POTENTIAL WELL OF A PARTLY NEUTRALISED ION BEAM

A beam of positive ions carries space charge, and electrons held in the beam cancel part of it. The charge that remains sets up a potential difference between the beam axis and the grounded tube around it. For a uniform round beam on the axis of a round tube this page derives

V₀ = [(1 − f) I / (4π ε₀ v)] · [1 + 2 ln(b/a)]   (1)

Here V₀ is the potential on the axis relative to the tube, I the ion current, v the ion speed, a the beam radius, b the inner radius of the tube and f the neutralised fraction of the ion charge.

For f < 1 the potential V is highest on the axis. An electron has the potential energy −eV, which is lowest there. The word "well" refers to this electron energy.

1. Premises and conventions

SI units are used, and e is the positive elementary charge. The distance from the axis is r, and z runs along the beam. The premises are:

P1. The state is steady, and neither the charge density nor the potential depends on z.

P2. The ions are singly charged and positive. Their current density j is uniform for r < a and zero for r > a.

P3. All ions move parallel to the axis with the same speed v. Newtonian mechanics applies, so the kinetic energy of an ion of mass m inside the beam is K = mv²/2.

P4. The electrons have the charge density −f times that of the ions at every point of the beam. There is no charge between the beam and the tube.

P5. The tube is a conductor coaxial with the beam. Its inner surface, at r = b > a, has the potential V = 0.

P6. The space inside the tube has the permittivity ε₀ of vacuum.

In a steady state the magnetic field does not change with time. Faraday's law then gives curl E = 0, so the electric field follows from a potential: E = −grad V. The magnetic field of the beam current does not enter V.

The current I counts the ions alone. If the electrons drift along the beam with velocity u, they carry the additional current −f I u/v, as section 2 shows. This changes the total current but leaves the charge density, and so V, as it was.

2. From current to charge per length

Let λᵢ be the ion charge per unit length of beam. During a time dt, the ions that cross a fixed plane normal to the axis are those that were within a distance v dt upstream of it. Their charge is λᵢ v dt. By the definition of current it is also I dt. Hence

λᵢ = I/v   (2)

At a given current, slower ions therefore mean more charge per length.

By P4 the electrons contribute −f λᵢ per unit length. With drift velocity u, the same counting gives them the current −f λᵢ u = −f I u/v, which is the term quoted in section 1. The net charge per length is

λ = (1 − f) λᵢ = (1 − f) I/v   (3)

By P2 and P3 the ion charge density j/v is uniform within the beam, and by P4 the net density is uniform too. Spread over the cross-section πa², the charge λ gives

ρ = λ/(πa²) for r < a,   ρ = 0 for a < r < b   (4)

3. The potential depends on r alone

The potential obeys Poisson's equation, ∇²V = −ρ/ε₀, with V = 0 at r = b. These two conditions fix it completely. To see this, suppose that V₁ and V₂ both satisfy them, and let w = V₁ − V₂. Then ∇²w = 0 inside the tube and w = 0 on its wall. Because nothing depends on z, the divergence theorem can be applied to w grad w over the cross-section of the tube:

∮ w (∂w/∂r) dl = ∫ |grad w|² dA + ∫ w ∇²w dA

The left side vanishes because w = 0 on the wall. The last integral vanishes because ∇²w = 0. So the integral of |grad w|² is zero, w is constant, and its value on the wall makes that constant zero. The two solutions are the same.

Now turn the whole arrangement about its axis by any angle. Charge density and wall are unchanged, so the turned potential satisfies the same two conditions. By uniqueness it equals the original one. Therefore V = V(r), and the electric field has a radial component alone:

E(r) = −dV/dr

4. The field from Gauss's law

Take a closed cylinder of radius r and length L around the axis. The field is radial, so no flux passes through the flat ends. On the curved side the field has the same value everywhere, and the flux is 2πrL E(r). Gauss's law sets this equal to the enclosed charge divided by ε₀.

Inside the beam, r < a, the enclosed charge is ρπr²L = λL r²/a². Division by 2πrLε₀ gives

E(r) = λ r / (2π ε₀ a²)   for r ≤ a   (5)

Outside the beam, a < r < b, the whole net charge λL is enclosed, so

E(r) = λ / (2π ε₀ r)   for a ≤ r < b   (6)

At r = a both expressions give the same value,

E(a) = λ / (2π ε₀ a)   (7)

For λ > 0 the field grows in proportion to r up to the beam edge and falls as 1/r beyond it. Its largest value is therefore E(a).

5. The potential by integration

Since E = −dV/dr and V(b) = 0, the potential at r is the integral of the field from r out to the wall:

V(r) = ∫ E(s) ds, taken from s = r to s = b   (8)

For a point between beam and tube, (6) gives

V(r) = [λ/(2π ε₀)] ln(b/r)   for a ≤ r ≤ b   (9)

At the beam edge this is

V(a) = [λ/(2π ε₀)] ln(b/a)   (10)

For a point inside the beam, the path has two parts. The part from a to b contributes V(a). The part from r to a, with the field (5), contributes

∫ λ s/(2π ε₀ a²) ds, from r to a
= [λ/(2π ε₀ a²)] · (a² − r²)/2
= [λ/(4π ε₀)] (1 − r²/a²)

To add the two parts, write V(a) with the same prefactor, [λ/(4π ε₀)] · 2 ln(b/a). The sum is

V(r) = [λ/(4π ε₀)] · [1 − r²/a² + 2 ln(b/a)]   for r ≤ a   (11)

On the axis r = 0, and therefore

V₀ = [λ/(4π ε₀)] · [1 + 2 ln(b/a)]   (12)

Inserting λ = (1 − f) I/v from (3) turns (12) into (1). This completes the derivation.

The two terms in the bracket have separate origins. The 1 comes from the field inside the beam, and 2 ln(b/a) comes from the gap between beam and tube. The drop from axis to beam edge is

ΔV = V₀ − V(a) = λ/(4π ε₀)   (13)

and its share of the total is

ΔV/V₀ = 1/[1 + 2 ln(b/a)]   (14)

6. Check by Poisson's equation

For a potential that depends on r alone, Poisson's equation reads

(1/r) d/dr (r dV/dr) = −ρ/ε₀

Inside the beam, (11) gives dV/dr = −λr/(2π ε₀ a²). Multiplication by r gives −λr²/(2π ε₀ a²). The derivative of this is −λr/(π ε₀ a²), and division by r leaves −λ/(π ε₀ a²). By (4) this equals −ρ/ε₀, as required.

Outside the beam, (9) gives r dV/dr = −λ/(2π ε₀). This is constant, so its derivative is zero, which matches ρ = 0.

At r = a, both V and dV/dr are continuous, so there is no surface charge at the beam edge. At r = b the potential is zero. By the uniqueness shown in section 3, (9) and (11) are the solution.

7. Second derivation: adding thin shells

The same result follows from dividing the beam into thin coaxial shells. Consider one shell of radius s with charge dλ per unit length. By Gauss's law its field is zero for r < s and dλ/(2π ε₀ r) for r > s. Its potential on the axis is the integral of that field from s to b:

dV₀ = [dλ/(2π ε₀)] ln(b/s)

Poisson's equation is linear, and each shell potential vanishes on the tube. The shell potentials may therefore be added. In the uniform beam, a shell of thickness ds holds dλ = ρ · 2πs ds = (2λs/a²) ds, so

V₀ = [λ/(2π ε₀)] · (2/a²) ∫ s ln(b/s) ds, from 0 to a   (15)

An antiderivative of s ln(b/s) is (s²/2) ln(b/s) + s²/4. Its derivative is s ln(b/s) − s/2 + s/2, which confirms it. It tends to zero as s → 0. The integral is thus (a²/2) ln(b/a) + a²/4, and

V₀ = [λ/(2π ε₀)] · [ln(b/a) + ½]   (16)

This equals (12).

The form (16) has a simple reading. Since ln(b/a) + ½ = ln(b√e′/a), with e′ the base of natural logarithms, the uniform beam has the same axis potential as a single thin shell of radius a/√e′ that carries the same λ.

8. What the result says about the parameters

Ion energy and mass. From K = mv²/2 the speed is v = √(2·K/m). Equation (1) becomes

V₀ = [(1 − f) I/(4π ε₀)] · √(m/(2·K)) · [1 + 2 ln(b/a)]   (17)

With I, f, a and b fixed, V₀ is proportional to √(m/K). Four times the energy halves the axis potential. Four times the ion mass at the same energy doubles it.

Beam radius. With I, v, f and b fixed, a narrower beam has a higher V₀ through ln(b/a). The drop ΔV inside the beam does not contain a. A narrower beam has the same drop over a shorter distance, and by (7) its edge field is larger in proportion to 1/a.

Tube radius. A change from b₁ to b₂ changes V₀ by [λ/(2π ε₀)] ln(b₂/b₁). It does not change the field at any point inside the beam, because (5) does not contain b.

Neutralised fraction. Let V_full be the value of (1) at f = 0. Then

V₀ = (1 − f) V_full   (18)

The axis potential falls linearly with f and reaches zero at f = 1. To bring V₀ down to a chosen value V_t, between 0 and V_full, the fraction must be

f = 1 − V_t/V_full   (19)

9. What the well means for an electron

In the static potential, the total energy of an electron, T − eV, is conserved, where T is its kinetic energy. Static magnetic forces act at right angles to the velocity and do no work, so they do not alter this statement. Collisions are left out.

Let an electron start on the axis with kinetic energy T₀. If it reaches the tube, where V = 0, its kinetic energy there is T₀ − eV₀. Kinetic energy cannot be negative. An electron can therefore reach the tube from the axis if T₀ ≥ eV₀, but not if T₀ < eV₀, provided in the first case that its motion is radial and no magnetic force deflects it.

An electron that starts at radius r needs at least eV(r). By (9) and (11) this is less than eV₀ for every r > 0 when f < 1. The well is deepest on the axis.

10. When the electrons spread beyond the ions

Premise P4 gives the electrons the same radius as the ions. To see what this premise does, keep the electron charge per length at −f λᵢ but spread it uniformly over a larger radius c, with a ≤ c ≤ b. All other premises stay.

Potentials add, and (12) applies to each uniform cylinder of charge separately. The ions have radius a and charge λᵢ per length, and the electrons have radius c and charge −f λᵢ per length:

V₀ = [λᵢ/(4π ε₀)] · {1 + 2 ln(b/a) − f [1 + 2 ln(b/c)]}

With ln(b/c) = ln(b/a) − ln(c/a) this becomes

V₀ = [λᵢ/(4π ε₀)] · {(1 − f)[1 + 2 ln(b/a)] + 2f ln(c/a)}   (20)

For c = a the last term vanishes and (1) returns. For c > a and f > 0 the last term is positive, so the axis potential is higher than (1) gives. Even at f = 1, where the net charge per length is zero, a potential [λᵢ/(2π ε₀)] ln(c/a) remains on the axis. The electrons must match the ions in position as well as in total charge for the potential to vanish.

11. How the common speed can be relaxed

An ion loses kinetic energy when it moves to a higher potential. Premise P3, which gives all ions the same speed, can be replaced by this one: all ions move parallel to the axis and have the same total energy. The current density stays uniform, and the electrons still cancel the fraction f of the local ion charge, with 0 ≤ f < 1. Let v and K now be the speed and kinetic energy on the axis, and let U(r) be the potential in this changed model. V₀ and ΔV remain the values from (12) and (13) with this v.

Energy conservation gives the speed v(r) at radius r:

m v(r)²/2 = K + e[U(0) − U(r)]   (21)

The net charge is positive, so the field points outward and U falls with r. Hence v(r) ≥ v. The net charge density (1 − f) j/v(r) is then nowhere larger than the uniform density (1 − f) j/v used before. By Gauss's law the field is nowhere larger either. Integration of the field gives two bounds:

U(0) ≤ V₀   and   U(0) − U(a) ≤ ΔV

The second bound, put into (21), limits the speed in the beam to v(r) ≤ S v, with

S = √(1 + eΔV/K)   (22)

The charge density is therefore at least 1/S times the uniform one. Gauss's law and integration carry this factor over to the potential, and the result is

V₀/S ≤ U(0) ≤ V₀   (23)

The error made by using the axis speed for all ions is thus at most the fraction 1 − 1/S of V₀.

12. Numerical illustration: antimony beam

Take Sb⁺ ions of mass 121 amu with kinetic energy K = 60 keV on the axis, and an ion current I = 2 mA. The beam radius is a = 1 cm, the tube radius b = 5 cm and the neutralised fraction f = 0.9. All premises P1 to P6 are applied.

Ion speed:
v = √(2·K/m) = 3.09 × 10⁵ m/s

Ion charge per length, from (2):
λᵢ = I/v = 6.47 nC/m

Net charge per length, from (3):
λ = (1 − f) λᵢ = 0.647 nC/m

Geometry factor:
1 + 2 ln(b/a) = 4.22

Axis potential without electrons, from (1) with f = 0:
V_full = 245 V

Axis potential with electrons, from (18):
V₀ = (1 − f) V_full = 24.5 V

This total consists of ΔV = 5.81 V between axis and beam edge, from (13), and V(a) = 18.7 V between beam edge and tube, from (10). The largest field, at the beam edge, is E(a) = 1160 V/m by (7).

The potential falls as a parabola from the axis to the beam edge, where it is steepest, and then flattens logarithmically towards zero at the tube. The curve is V(r) from (11) and (9) for the Sb⁺ beam with K = 60 keV, I = 2 mA, a = 1 cm, b = 5 cm and f = 0.9. Most of the total drop lies in the gap between beam and tube.

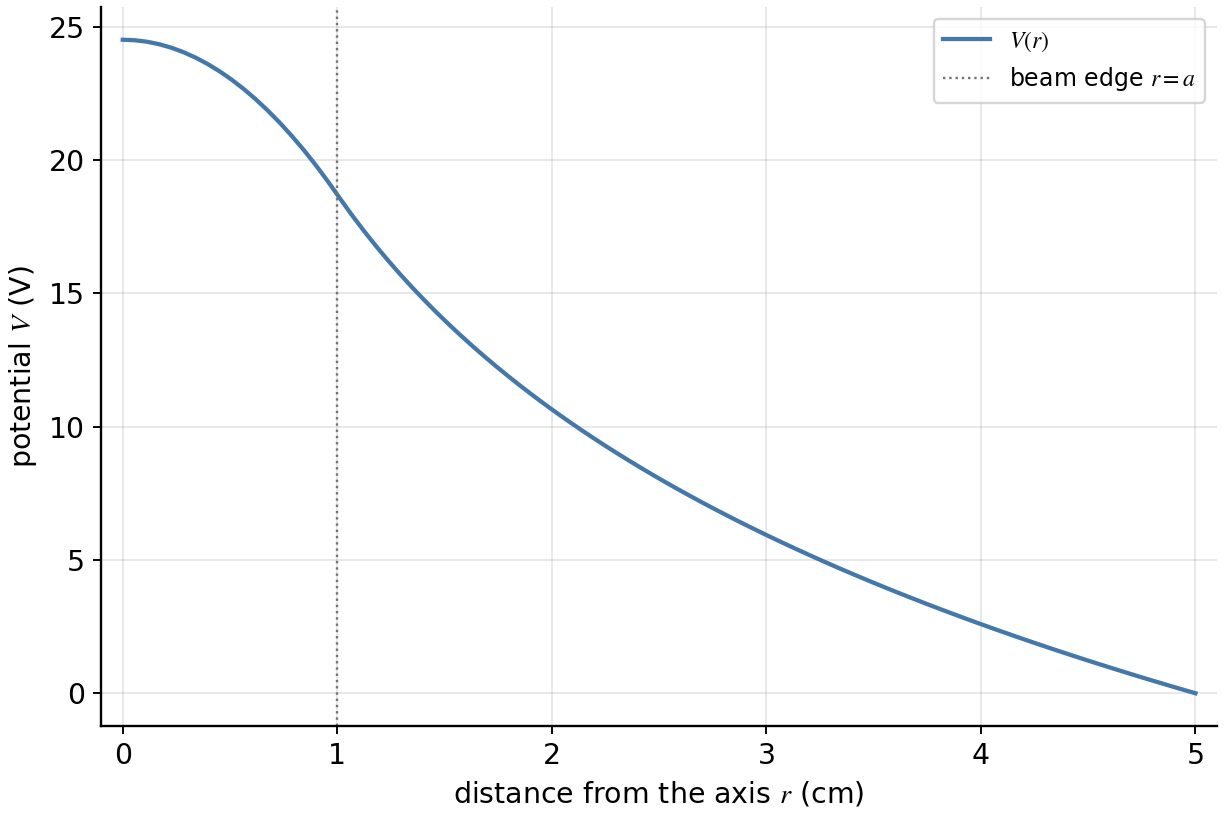

An electron on the axis needs a kinetic energy of at least 24.5 eV to reach the tube. By (18), raising f by 0.01 lowers the axis potential by 2.45 V.

If the ions share one total energy instead of one speed, (23) applies. The fraction 1 − 1/S is 4.8 × 10⁻⁵, so the axis potential differs from V₀ by no more than 1.2 mV.